# Fermion doubling and the two surface cones of a slab

## 1. The sum rule

Take non-interacting electrons on a periodic lattice with hopping of finite range. The Bloch Hamiltonian $H(\mathbf k)$ is then a smooth function on the Brillouin torus. Let $\mathbf d(\mathbf k)$ be a smooth real vector field on the torus, with as many components as $\mathbf k$. Let its zeros $\mathbf k_i$ be simple, meaning that the Jacobian determinant is nonzero there. Simple zeros are isolated, so the compact torus holds finitely many. The Nielsen–Ninomiya theorem states that their chiralities add to zero:

$$\sum_i\chi_i=0,\qquad \chi_i=\operatorname{sgn}\det(\partial_a d_b)\big|_{\mathbf k_i}.\tag{1}$$

- **One dimension.** Take $d=E(k)-E_F$, so that $\chi$ is the sign of the group velocity. A periodic function crosses zero upward as often as downward. Right and left movers are equal in number.
- **Two dimensions.** Take $H=d_x\sigma_x+d_y\sigma_y$ with Pauli matrices $\sigma$. The zeros are Dirac points.
- **Three dimensions.** Take $H=\mathbf d\cdot\boldsymbol\sigma$. The zeros are Weyl nodes.

**Proof in two and three dimensions.** Cut out a small ball around each zero. On the rest of the torus, $\hat{\mathbf d}=\mathbf d/|\mathbf d|$ is a smooth map to the unit circle or sphere. Pull back the length or area form, normalised to 1. The result is a closed form, and the torus has no boundary of its own. By Stokes' theorem the integrals over the surfaces of the balls add to zero. On each surface $\mathbf d$ deforms into its linear part, whose direction covers the circle or sphere once with orientation $\chi_i$. Each integral is therefore $\chi_i$, and (1) follows.

**More bands in two dimensions.** The absence of a $\sigma_z$ term is a premise, called chiral symmetry. In general it means that a constant, traceless Hermitian matrix $\Gamma$ with $\Gamma^2=1$ anticommutes with $H(\mathbf k)$. Put the states with $\Gamma=+1$ first. Then

$$H=\begin{pmatrix}0&q^\dagger\\ q&0\end{pmatrix},\qquad \chi_i=\frac1{2\pi}\oint_i \mathrm d\arg\det q,\tag{2}$$

where the loop runs anticlockwise around an isolated zero of $\det q$. Stokes' theorem for the closed form $\mathrm d\arg\det q$ again gives $\sum_i\chi_i=0$. For two bands $\Gamma=\sigma_z$ and $q=d_x+id_y$, and the two definitions of $\chi$ agree.

Two consequences are used below.

- A nonzero winding on a loop forces a zero inside it. A change that keeps $\Gamma$, and keeps $\det q\ne0$ on the loop, can move that zero but cannot remove it.
- Replacing $\Gamma$ by $-\Gamma$ turns $q$ into $q^\dagger$ and reverses every $\chi_i$. All cones must be counted with one and the same $\Gamma$.

## 2. A slab with one cone on each face

Assume a model with $N$ square-lattice layers of lattice constant $a$ and spacing $c_0$. Layer $n=1,\dots,N$ lies at height $z_n=[(N+1)/2-n]\,c_0$, so $n=1$ is the top. Each site carries a spin $\sigma$ and two orbitals, $\alpha$ ($\tau_z=+1$) and $\beta$ ($\tau_z=-1$). The Hamiltonian is

$$H=\tau_z(p_x\sigma_x+p_y\sigma_y)+\begin{pmatrix}0&D^T\\ D&0\end{pmatrix}_{\tau},\qquad p_{x,y}=w\sin k_{x,y}a,\tag{3}$$

with $w=\hbar v/a$. The matrix $D$ acts on the layer index:

$$(D\psi)_n=M\psi_n-t\,\psi_{n+1},\qquad \psi_{N+1}=0,$$

$$M=M_0+w(g_x+g_y),\qquad g_{x,y}=1-\cos k_{x,y}a.$$

Assume an inverted band order, $0<M_0<t$, and write $\delta=t-M_0$ and $p=p_x+ip_y$. The model is invariant under time reversal, $i\sigma_y$ times complex conjugation. It anticommutes with

$$\Gamma=\tau_z\sigma_z .$$

The two terms of (3) anticommute with each other. Hence $E^2=|p|^2+\varepsilon_j^2$, where $\varepsilon_1\le\varepsilon_2\le\dots$ are the singular values of $D$.

**Bulk gap.** In an infinite stack $\varepsilon=|M-te^{ik_zc_0}|$, whose least value is $|M-t|$. Expanding,

$$|p|^2+(M-t)^2=\delta^2+2w(w-\delta)(g_x+g_y)+2w^2g_xg_y .$$

For $w>\delta$ the minimum lies at $\mathbf k=0$, and the bulk gap is $E_g=2\delta$.

**Parameters.** The model stands for a Bi₂Se₃ film. It takes the compiled values $a$ = 4.143 Å and $c$ = 28.636 Å (Luo 2012) and $E_g$ = 0.3 eV (Park 2016). Assumed are $c_0=c/3$ = 0.955 nm, $v$ = 5 × 10⁵ m/s and $t$ = 0.3 eV. Then $w$ = 0.794 eV, $\delta$ = 0.150 eV and $M_0$ = 0.150 eV. All results below belong to this model.

**Face states.** Put $\lambda=M/t$. In a half-infinite stack, $\psi_n\propto\lambda^{n-1}$ on the $\alpha$ orbitals solves $D\psi=0$. It is bound to the top face where $\lambda<1$. Likewise $\eta_n\propto\lambda^{N-n}$ on the $\beta$ orbitals is bound to the bottom face. On these states

$$H_t=+(p_x\sigma_x+p_y\sigma_y),\qquad H_b=-(p_x\sigma_x+p_y\sigma_y).$$

The field $(p_x,p_y)$ vanishes at $\mathbf ka=(0,0),(\pi,0),(0,\pi),(\pi,\pi)$. Its chiralities there are $+,-,-,+$, in agreement with (1). At the last three points $M\ge M_0+2w>t$, and no face state exists. Each face thus has a single cone, at $\mathbf k=0$. This does not contradict (1): $H_t$ is defined on the patch $M<t$, which is not a torus.

**The partner.** In the spin basis $H_t$ and $H_b$ have the same Jacobian, since reversing two components leaves a determinant unchanged. But $\Gamma$ equals $+\sigma_z$ on the top face and $-\sigma_z$ on the bottom face. Definition (2) gives

$$q_t=p,\quad\chi_t=+1;\qquad q_b=-p^*,\quad\chi_b=-1 .$$

The cone that the sum rule demands is the one on the opposite face.

**Face model.** For finite $N$, project (3) on the normalised profiles $\psi$ and $\eta$ taken at $\mathbf k=0$, and keep terms linear in $\mathbf k$. The premises are $ka\ll1$ and energies small compared with $\delta$. From here on $\lambda=M_0/t$ = 0.500, $p=\hbar v(k_x+ik_y)$ in the face model, and $\tau_z=\pm1$ labels top and bottom:

$$H_f=\tau_z(p_x\sigma_x+p_y\sigma_y)+\Delta\tau_x,\qquad q=\begin{pmatrix}p&\Delta\\ \Delta&-p^*\end{pmatrix}.\tag{4}$$

The columns of $q$ are $(\alpha\uparrow,\beta\downarrow)$ and its rows are $(\alpha\downarrow,\beta\uparrow)$. The vector $D\psi$ has one nonzero entry, $M_0\psi_N$, so

$$\Delta=\eta^TD\psi=t\,\frac{(1-\lambda^2)\lambda^N}{1-\lambda^{2N}}.\tag{5}$$

The centres of the two face states lie at $z=\pm\ell/2$. Summing the geometric series gives

$$\ell=2\sum_n z_n\psi_n^2=c_0\left[N-1-\frac{2\lambda^2}{1-\lambda^2}+\frac{2N\lambda^{2N}}{1-\lambda^{2N}}\right].\tag{6}$$

## 3. The question

The reference slab has $N$ = 6 layers, so $\Delta$ = 3.52 meV and $\ell$ = 4.14 nm. The temperature is zero, the Fermi level lies at $E=0$, and the electron charge is $-e$. Find the sign and size of the response when:

1. the number of layers is changed;
2. the bulk gap is reduced;
3. a magnetic field is applied in the plane;
4. the faces are magnetised along the normal;
5. a potential difference is applied between the magnetised faces.

## 4. Change the thickness

**Reasoning.** Both cones sit at $\mathbf k=0$. A loop around this point has winding $+1-1=0$, so nothing forces a zero inside it. The cones can gap each other without breaking $\Gamma$ or time reversal. The coupling comes from the tail of one face state at the other face. Removing a layer should raise the gap by a factor near $1/\lambda$.

**Calculation.** From (4), $\det q=-(|p|^2+\Delta^2)$, which has no zero. The energies are $E=\pm\sqrt{|p|^2+\Delta^2}$, and the gap is $2\Delta$. From (5),

$$\frac{\Delta(N+1)}{\Delta(N)}=\lambda\,\frac{1-\lambda^{2N}}{1-\lambda^{2N+2}}<\lambda .$$

The ratio tends to $\lambda$ for large $N$. The gap then decays exponentially with thickness, over the length $c_0/\ln(1/\lambda)$ = 1.38 nm. The table gives (5) and the splitting $2\varepsilon_1$ at $\mathbf k=0$ from diagonalising the full slab.

| $N$ | $Nc_0$ (nm) | $2\Delta$ (meV) | $2\varepsilon_1$ (meV) |
|---|---|---|---|
| 4 | 3.82 | 28.2 | 28.4 |
| 5 | 4.77 | 14.1 | 14.1 |
| 6 | 5.73 | 7.03 | 7.04 |
| 8 | 7.64 | 1.76 | 1.76 |

Since $\det D=M^N>0$, no singular value vanishes. The slab (3) is gapped at every finite $N$, and the sum rule holds with no zeros at all.

## 5. Reduce the bulk gap

**Reasoning.** Lower $E_g$ at fixed $t$. Then $\lambda=1-E_g/2t$ moves toward 1, and both face states reach deeper into the slab. The surface gap should grow as the bulk gap shrinks. In a thick slab both states share one $\lambda$ and cease to be bound together at $\lambda=1$. The chiralities $+1$ and $-1$ leave as a pair, as the sum rule requires.

**Calculation.** Differentiating (5) and comparing with (6) gives $\partial\ln\Delta/\partial\ln\lambda=1+\ell/c_0$. Also $\partial\lambda/\partial\ln E_g=-(1-\lambda)$. Therefore

$$\frac{\partial\ln\Delta}{\partial\ln E_g}=-\frac{1-\lambda}{\lambda}\left(1+\frac{\ell}{c_0}\right)<0 .$$

For the reference slab this slope is −5.34. Reducing $E_g$ by 10 percent raises $\lambda$ to 0.550. By (5) the surface gap rises from 7.03 meV to 11.6 meV, a factor of 1.65.

## 6. Apply a field in the plane

Take $\mathbf B=B\hat{\mathbf y}$ with vector potential $Bz\,\hat{\mathbf x}$. Assume that the field couples through the Peierls phases of the hopping, with no Zeeman term. In layer $n$ this replaces $k_x$ by $k_x+eBz_n/\hbar$. The in-plane periodicity and $\Gamma$ both survive, so the sum rule still applies.

**Reasoning.** The faces lie at opposite $z$, so their cones move in opposite directions in $\mathbf k$. Once they are far enough apart, each has its own loop of nonzero winding, and each must contain a zero. The gap should fall, close, and give way to two Dirac points of opposite chirality. The threshold is expected where the shift of each cone, times $\hbar v$, reaches $\Delta$.

**Calculation.** To first order in $\mathbf k$ and $B$, the top and bottom states see $k_x\pm k_B$, with

$$k_B=\frac{eB\ell}{2\hbar}.$$

This adds $\hbar vk_B\sigma_x$ to (4). The term $\tau_z p_y\sigma_y$ anticommutes with all the others, and the others commute with $\sigma_x$. Hence

$$E^2=p_y^2+\left(\sqrt{p_x^2+\Delta^2}\pm\hbar vk_B\right)^2 .$$

For $\hbar v|k_B|<\Delta$ the gap lies at $\mathbf k=0$ and falls linearly with the field:

$$E_{\rm gap}=2\Delta\left(1-\frac{|B|}{B_c}\right),\qquad B_c=\frac{2\Delta}{ev\ell}.\tag{7}$$

The nodes above $B_c$ follow from

$$-\det q=(\hbar v)^2\left(k_x^2+k_y^2-k_B^2-2ik_Bk_y\right)+\Delta^2 .$$

The imaginary part vanishes at $k_y=0$. The real part then vanishes at $k_x=\pm k_0$, where

$$k_0=\frac{\Delta}{\hbar v}\sqrt{\frac{B^2}{B_c^2}-1}.$$

The Jacobian of the real and imaginary parts with respect to $(k_x,k_y)$ is $-4(\hbar v)^4k_xk_B$. The chiralities are therefore

$$\chi=-\operatorname{sgn}(k_xk_B).$$

For $B>0$ the node at $-k_0$ has $\chi=+1$ and continues the top cone. The node at $+k_0$ has $\chi=-1$. Their sum is zero, and reversing $B$ exchanges them.

The lowest positive energy $E$ of the face model is plotted against $k_x$ at $k_y=0$ for four fields, with $\Delta$ = 3.52 meV as in the reference slab; the highest filled band is its mirror image at $-E$. The band minimum falls as the field grows and touches zero at $B_c$. At $2B_c$ the touching point has split into two Dirac points of opposite chirality at $\pm k_0$.

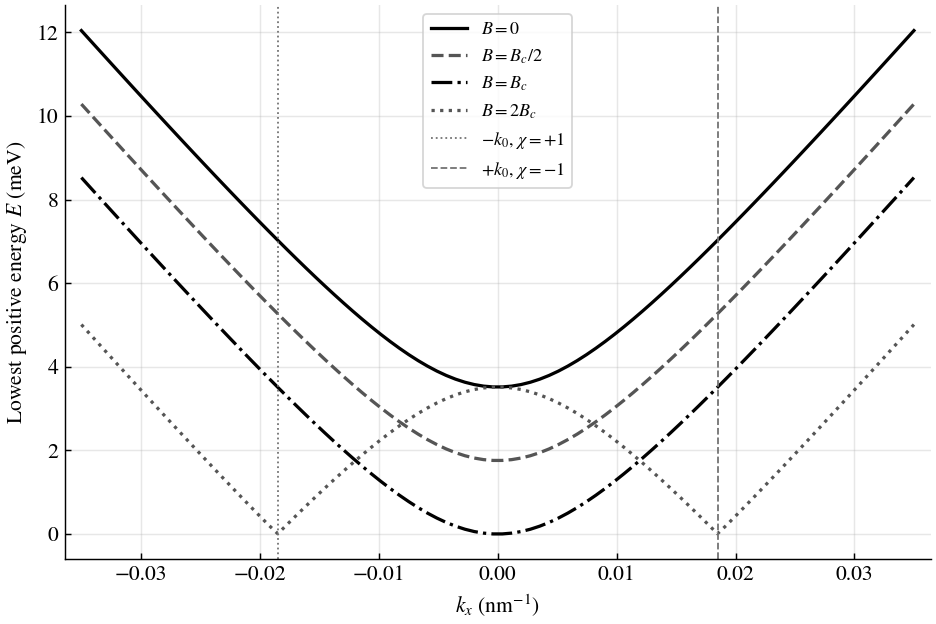

For the reference slab $B_c$ = 3.40 T. At $B_c/2$ the gap is 3.52 meV. At $2B_c$ the nodes lie at $k_0$ = 0.0185 nm⁻¹. Diagonalising the full slab with its Peierls phases reproduces each of these three values within 1 percent. With 8 layers $\Delta$ is smaller and $\ell$ is larger, and $B_c$ drops to 0.582 T.

## 7. Magnetise the faces

Add an exchange term $m_t\sigma_z$ on the $\alpha$ orbitals and $m_b\sigma_z$ on the $\beta$ orbitals. The top and bottom cones then acquire the masses $m_t$ and $m_b$. With $m_s=(m_t+m_b)/2$ and $m_a=(m_t-m_b)/2$, the added term is $m_s\sigma_z+m_a\Gamma$. It breaks chiral symmetry and time reversal.

**Conventions.** The Berry connection is $\mathcal A=i\langle u|\nabla_{\mathbf k}u\rangle$, and the curvature is $\Omega=\partial_x\mathcal A_y-\partial_y\mathcal A_x$. The Chern number $C$ is $\int\Omega\,\mathrm d^2k/2\pi$, summed over the filled bands. Define the sheet Hall conductance by $j_x=G_{xy}\mathcal E_y$, with $\mathcal E$ the electric field. With the Fermi level in a gap, the Thouless–Kohmoto–Nightingale–den Nijs formula gives $G_{xy}=-Ce^2/h$.

**One massive cone.** Let $\mathbf d$ have polar angles $\theta,\varphi$. The lower state of $\mathbf d\cdot\boldsymbol\sigma$ is $(e^{-i\varphi}\sin\frac\theta2,\,-\cos\frac\theta2)$, with curvature $\frac12\sin\theta$ in these angles. Thus $\Omega=\frac12\hat{\mathbf d}\cdot(\partial_x\hat{\mathbf d}\times\partial_y\hat{\mathbf d})$. For $\mathbf d=(\hbar vk_x,\hbar vk_y,\mu)$,

$$\Omega=\frac{\mu(\hbar v)^2}{2(\mu^2+\hbar^2v^2k^2)^{3/2}},\qquad \int\frac{\mathrm d^2k}{2\pi}\,\Omega=\tfrac12\operatorname{sgn}\mu .$$

Reversing the chirality reverses the orientation. A cone with mass term $\mu\Gamma$ contributes $\frac12\chi\operatorname{sgn}\mu$.

**Reasoning.** By the sum rule the cones are even in number, so the halves add to an integer. If all cones have the same sign of $\mu$, the sum rule makes that integer zero. Here $\mu_t=m_t$ but $\mu_b=-m_b$, because $\Gamma=-\sigma_z$ on the bottom face. For decoupled faces,

$$C=\tfrac12\left(\chi_t\operatorname{sgn}\mu_t+\chi_b\operatorname{sgn}\mu_b\right)=\tfrac12\left(\operatorname{sgn}m_t+\operatorname{sgn}m_b\right).$$

Antiparallel magnetisations should give no Hall conductance, and parallel ones should give one quantum. The gap opened by $\Delta$ respects time reversal and has $C=0$. Parallel exchange must therefore close that gap before the Hall conductance can appear.

**Calculation.** The matrices $\tau_z\sigma_x$, $\tau_z\sigma_y$ and $\sigma_z$ obey the Pauli algebra. All three commute with $S=m_a\tau_z+\Delta\tau_x\sigma_z$, and

$$H_f+m_s\sigma_z+m_a\Gamma=p_x\tau_z\sigma_x+p_y\tau_z\sigma_y+(m_s+S)\sigma_z .$$

The eigenvalues of $S$ are $\pm R$, with $R=\sqrt{m_a^2+\Delta^2}$. The problem splits into two cones of equal orientation and masses $m_s\pm R$:

$$E_{\rm gap}=2\,\big||m_s|-R\big|,\qquad C=\tfrac12\left[\operatorname{sgn}(m_s+R)+\operatorname{sgn}(m_s-R)\right].$$

Since $m_s^2-m_a^2=m_tm_b$,

$$C=\begin{cases}\operatorname{sgn}m_s,& m_tm_b>\Delta^2,\\ 0,& m_tm_b<\Delta^2.\end{cases}\tag{8}$$

**The rest of the torus adds nothing for $|m_s|<\delta$.** Without exchange, time reversal gives $C=0$, and $C$ is constant while the gap stays open. The singular value decomposition of $D$ splits the full slab into $N$ blocks of the form above, with $\varepsilon_j(\mathbf k)$ in place of $\Delta$. A closing requires $p=0$ and $m_s^2=m_a^2+\varepsilon_j^2$, hence $\varepsilon_j<\delta$.

At the three zeros of $p$ on the zone boundary, $\varepsilon_j\ge M-t\ge2w-\delta>\delta$. At $\mathbf k=0$, $D^TD$ differs by a term of rank one from a tridiagonal matrix with eigenvalues $M_0^2+t^2-2M_0t\cos[j\pi/(N+1)]>\delta^2$. By interlacing, $\varepsilon_2>\delta$. The one closing left is that of $\varepsilon_1$ at $\mathbf k=0$, which is the one counted in (8).

For an assumed exchange energy $m$ = 10 meV, the reference slab responds as follows.

| $(m_t,m_b)$ | Gap (meV) | $C$ | $G_{xy}$ in units of $e^2/h$ |
|---|---|---|---|
| $(0,0)$ | 7.03 | 0 | 0 |
| $(m,m)$ | 13.0 | $+1$ | $-1$ |
| $(-m,-m)$ | 13.0 | $-1$ | $+1$ |
| $(m,-m)$ | 21.2 | 0 | 0 |
| $(m,0)$ | 2.23 | 0 | 0 |

Magnetising the top face alone narrows the gap but yields no half quantum. The coupling $\Delta$ gaps the partner cone, whose contribution cancels that of the top cone. With $m_t=m$, the Hall conductance switches on when $m_b$ exceeds $\Delta^2/m$ = 1.24 meV. A slab of 4 layers has $\Delta$ = 14.1 meV, larger than $m$, so it keeps $C=0$ even for $(m,m)$.

## 8. Bias the magnetised faces

Start from $m_t=m_b=m>\Delta$, where $C=1$. Add the potential energy $+U$ on the top face and $-U$ on the bottom face, that is, the term $U\tau_z$. A uniform internal field $\mathcal E_z$ gives $U=e\mathcal E_z\ell/2$ on projection.

**Reasoning.** For decoupled faces the two gaps, each of width $2m$, are centred at $\pm U$. Their common part shrinks with $|U|$ and vanishes at $|U|=m$. The two half quanta add to a quantised value while the Fermi level lies in both gaps. The coupling $\Delta$ already works against $m$, so the Hall plateau should end below $|U|=m$, for either sign of $U$.

**Calculation.** Square $H'=H_f+m\sigma_z+U\tau_z$:

$$H'^2=|p|^2+m^2+U^2+\Delta^2+2\left[U(p_x\sigma_x+p_y\sigma_y)+mU\tau_z\sigma_z+m\Delta\tau_x\sigma_z\right].$$

The three terms in the bracket anticommute with one another, so

$$E_\pm^2=|p|^2+m^2+U^2+\Delta^2\pm2\sqrt{U^2|p|^2+m^2(U^2+\Delta^2)} .$$

The levels come in pairs of opposite sign, because $\tau_y(p_x\sigma_x+p_y\sigma_y)$ anticommutes with $H'$. The product of the two branches is

$$E_+^2E_-^2=\left(|p|^2+m^2-U^2-\Delta^2\right)^2+4|p|^2\Delta^2 .$$

For $\Delta\ne0$ it vanishes if and only if $p=0$ and $|U|=U_c$, where

$$U_c=\sqrt{m^2-\Delta^2}.$$

For $|U|<U_c$ the gap has not closed, and $C=1$. In this range $U^2<m\sqrt{U^2+\Delta^2}$, so $E_-^2$ increases with $|p|^2$, and

$$E_{\rm gap}=2\left(m-\sqrt{U^2+\Delta^2}\right).$$

For $|U|>U_c$, $m$ can be lowered to zero without closing the gap. The end point is invariant under time reversal, so $C=0$.

In the reference slab, $U$ = 5 meV lowers the gap from 13.0 meV to 7.77 meV and leaves $G_{xy}=-e^2/h$ unchanged. The gap closes at $U_c$ = 9.36 meV, which corresponds to an internal field of 4.52 mV/nm. Beyond this field $G_{xy}=0$.